# How far does the half-decomposition temperature of trimethylindium move?

Dilute trimethylindium in helium flows through a hot zone of volume $V=$ 100 cm³ at pressure $P=$ 10000 Pa. The total molar flow is $\dot n=$ 0.0015 mol/s. $T_{50}$ is the zone temperature at which half of the trimethylindium entering the zone decomposes there.

**Question.** How does $T_{50}$ respond, in sign and size, when one of these changes is made and the other settings stay fixed?

- **A.** The total molar flow is halved at constant composition.
- **B.** The pressure is lowered to one fifth.
- **C.** The trimethylindium mole fraction is halved, with helium making up the total flow.

## Model

The hot zone is isothermal, with plug flow, uniform pressure and ideal gas. Decomposition takes place in this zone alone. The precursor is so dilute that its reaction leaves the total molar flow unchanged. Its loss is first order, with a rate constant independent of pressure and composition:

$$k(T)=A\,e^{-E/RT}$$

Here $R$ is the molar gas constant. The model uses an assumed activation energy $E=$ 200 kJ/mol and an assumed constant prefactor $A=$ 10¹⁵ s⁻¹. The temperatures below are therefore results of the model.

The residence time at zone temperature $T$ is

$$\tau=\frac{PV}{\dot n RT}=\tau_{\rm ref}\frac{T_{\rm ref}}{T},\qquad \tau_{\rm ref}=\frac{PV}{\dot n RT_{\rm ref}}$$

With $T_{\rm ref}=$ 300 K, the starting value of $\tau_{\rm ref}$ is 0.267 s.

## Reasoning: the signs

First-order loss in plug flow leaves the fraction $e^{-k\tau}$ unreacted, so half conversion requires $k\tau=\ln 2$.

**A: $T_{50}$ falls.** Half the flow doubles the residence time. At the old $T_{50}$, the product $k\tau$ becomes $2\ln 2$ and the conversion rises to 3/4. A lower temperature restores one half.

**B: $T_{50}$ rises.** At one fifth of the pressure, the same molar flow occupies five times the volume per unit time. The residence time drops to one fifth, and the conversion at the old $T_{50}$ drops to 12.9 percent. A higher temperature restores one half.

**C: $T_{50}$ stays put.** The condition $k\tau=\ln 2$ does not contain the inlet concentration, and neither $k$ nor $\tau$ has changed.

These signs apply on the branch $E>RT_{50}$, where heating raises $k\tau$: the growth of $k$ outweighs the shortening of $\tau$ by thermal expansion.

## Calculation: the sizes

Insert $k$ and $\tau$ into the half-conversion condition and take logarithms:

$$\ln\tau_{\rm ref}=\frac{E}{RT_{50}}+\ln T_{50}+\ln\frac{\ln 2}{A\,T_{\rm ref}}$$

Differentiate with respect to $T_{50}$:

$$\frac{d\ln\tau_{\rm ref}}{dT_{50}}=-\frac{E}{RT_{50}^2}+\frac{1}{T_{50}}=-\frac{E-RT_{50}}{RT_{50}^2}$$

The inverse is the response:

$$\boxed{\frac{dT_{50}}{d\ln\tau_{\rm ref}}=-\frac{RT_{50}^2}{E-RT_{50}}}$$

The term $-RT_{50}$ in the denominator comes from thermal expansion. When $T_{50}$ falls, the cooler gas also stays longer, so $k$ must fall further to keep $k\tau=\ln 2$. The shift is thus larger than the value $RT_{50}^2/E$ per unit of $\ln\tau$ that follows when the actual residence time $\tau$ is the controlled quantity.

**Starting point.** With $x=E/(RT_{50})$, the half-conversion condition becomes

$$x-\ln x=\ln\frac{A\,\tau_{\rm ref}RT_{\rm ref}}{E\ln 2}$$

Its root with $x>1$ is $x=$ 32.7, which gives $T_{50}=$ 735.9 K. The boxed slope then has the magnitude 23.2 K per unit of $\ln\tau_{\rm ref}$.

**Estimates from the slope.** Holding the slope at its starting value gives

$$\Delta T_{50}\approx-\frac{RT_{50}^2}{E-RT_{50}}\,\ln\frac{\tau_{\rm ref,new}}{\tau_{\rm ref,old}}$$

The logarithm is $\ln 2$ for A, $-\ln 5$ for B and 0 for C.

**Full shifts.** Solving the equation for $x$ again with the new $\tau_{\rm ref}$ includes the change of slope along the way.

| Change | Slope estimate of $\Delta T_{50}$ (K) | Full $\Delta T_{50}$ (K) | New $T_{50}$ (K) |
|---|---:|---:|---:|
| A: half the molar flow | -16.1 | -15.7 | 720.1 |
| B: one fifth of the pressure | 37.4 | 39.4 | 775.3 |
| C: half the mole fraction | 0 | 0 | 735.9 |

The difference between the two shift columns also has a predictable sign. The magnitude of the slope changes with temperature as

$$\frac{d}{dT}\left(\frac{RT^2}{E-RT}\right)=\frac{RT(2E-RT)}{(E-RT)^2}>0\qquad(E>RT)$$

The response therefore weakens as $T_{50}$ falls and strengthens as it rises. The slope estimate overstates the drop in A and understates the rise in B.

The step from the slope estimate to the full shift is plotted against the ratio of new to old $\tau_{\rm ref}$, with $E=$ 200 kJ/mol, $A=$ 10¹⁵ s⁻¹ and the starting $\tau_{\rm ref}=$ 0.267 s held fixed. The full curve touches the straight line of the estimate at ratio 1 and lies above it on both sides. The gap is wider at B than at A.

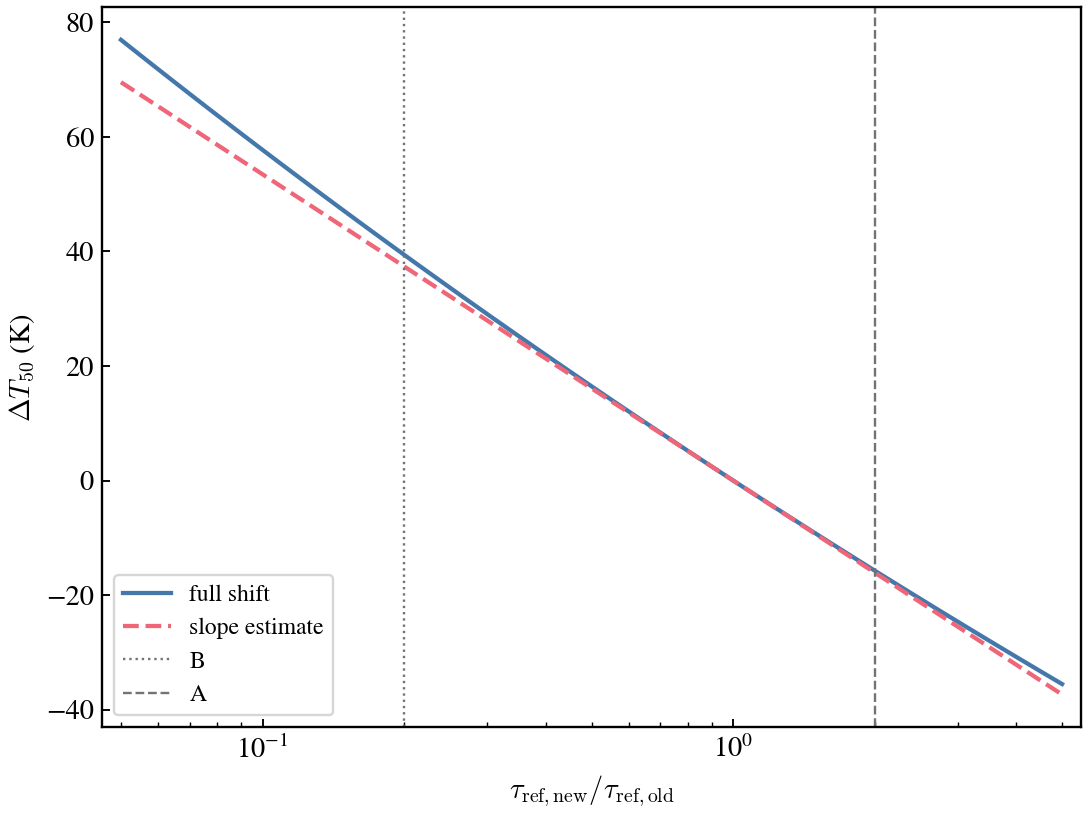

## Answer

Halving the molar flow lowers $T_{50}$ by 15.7 K. Lowering the pressure to one fifth raises it by 39.4 K. Halving the trimethylindium mole fraction leaves it unchanged. Since pressure and flow enter through $P/\dot n$, changing both by the same factor also leaves $T_{50}$ unchanged.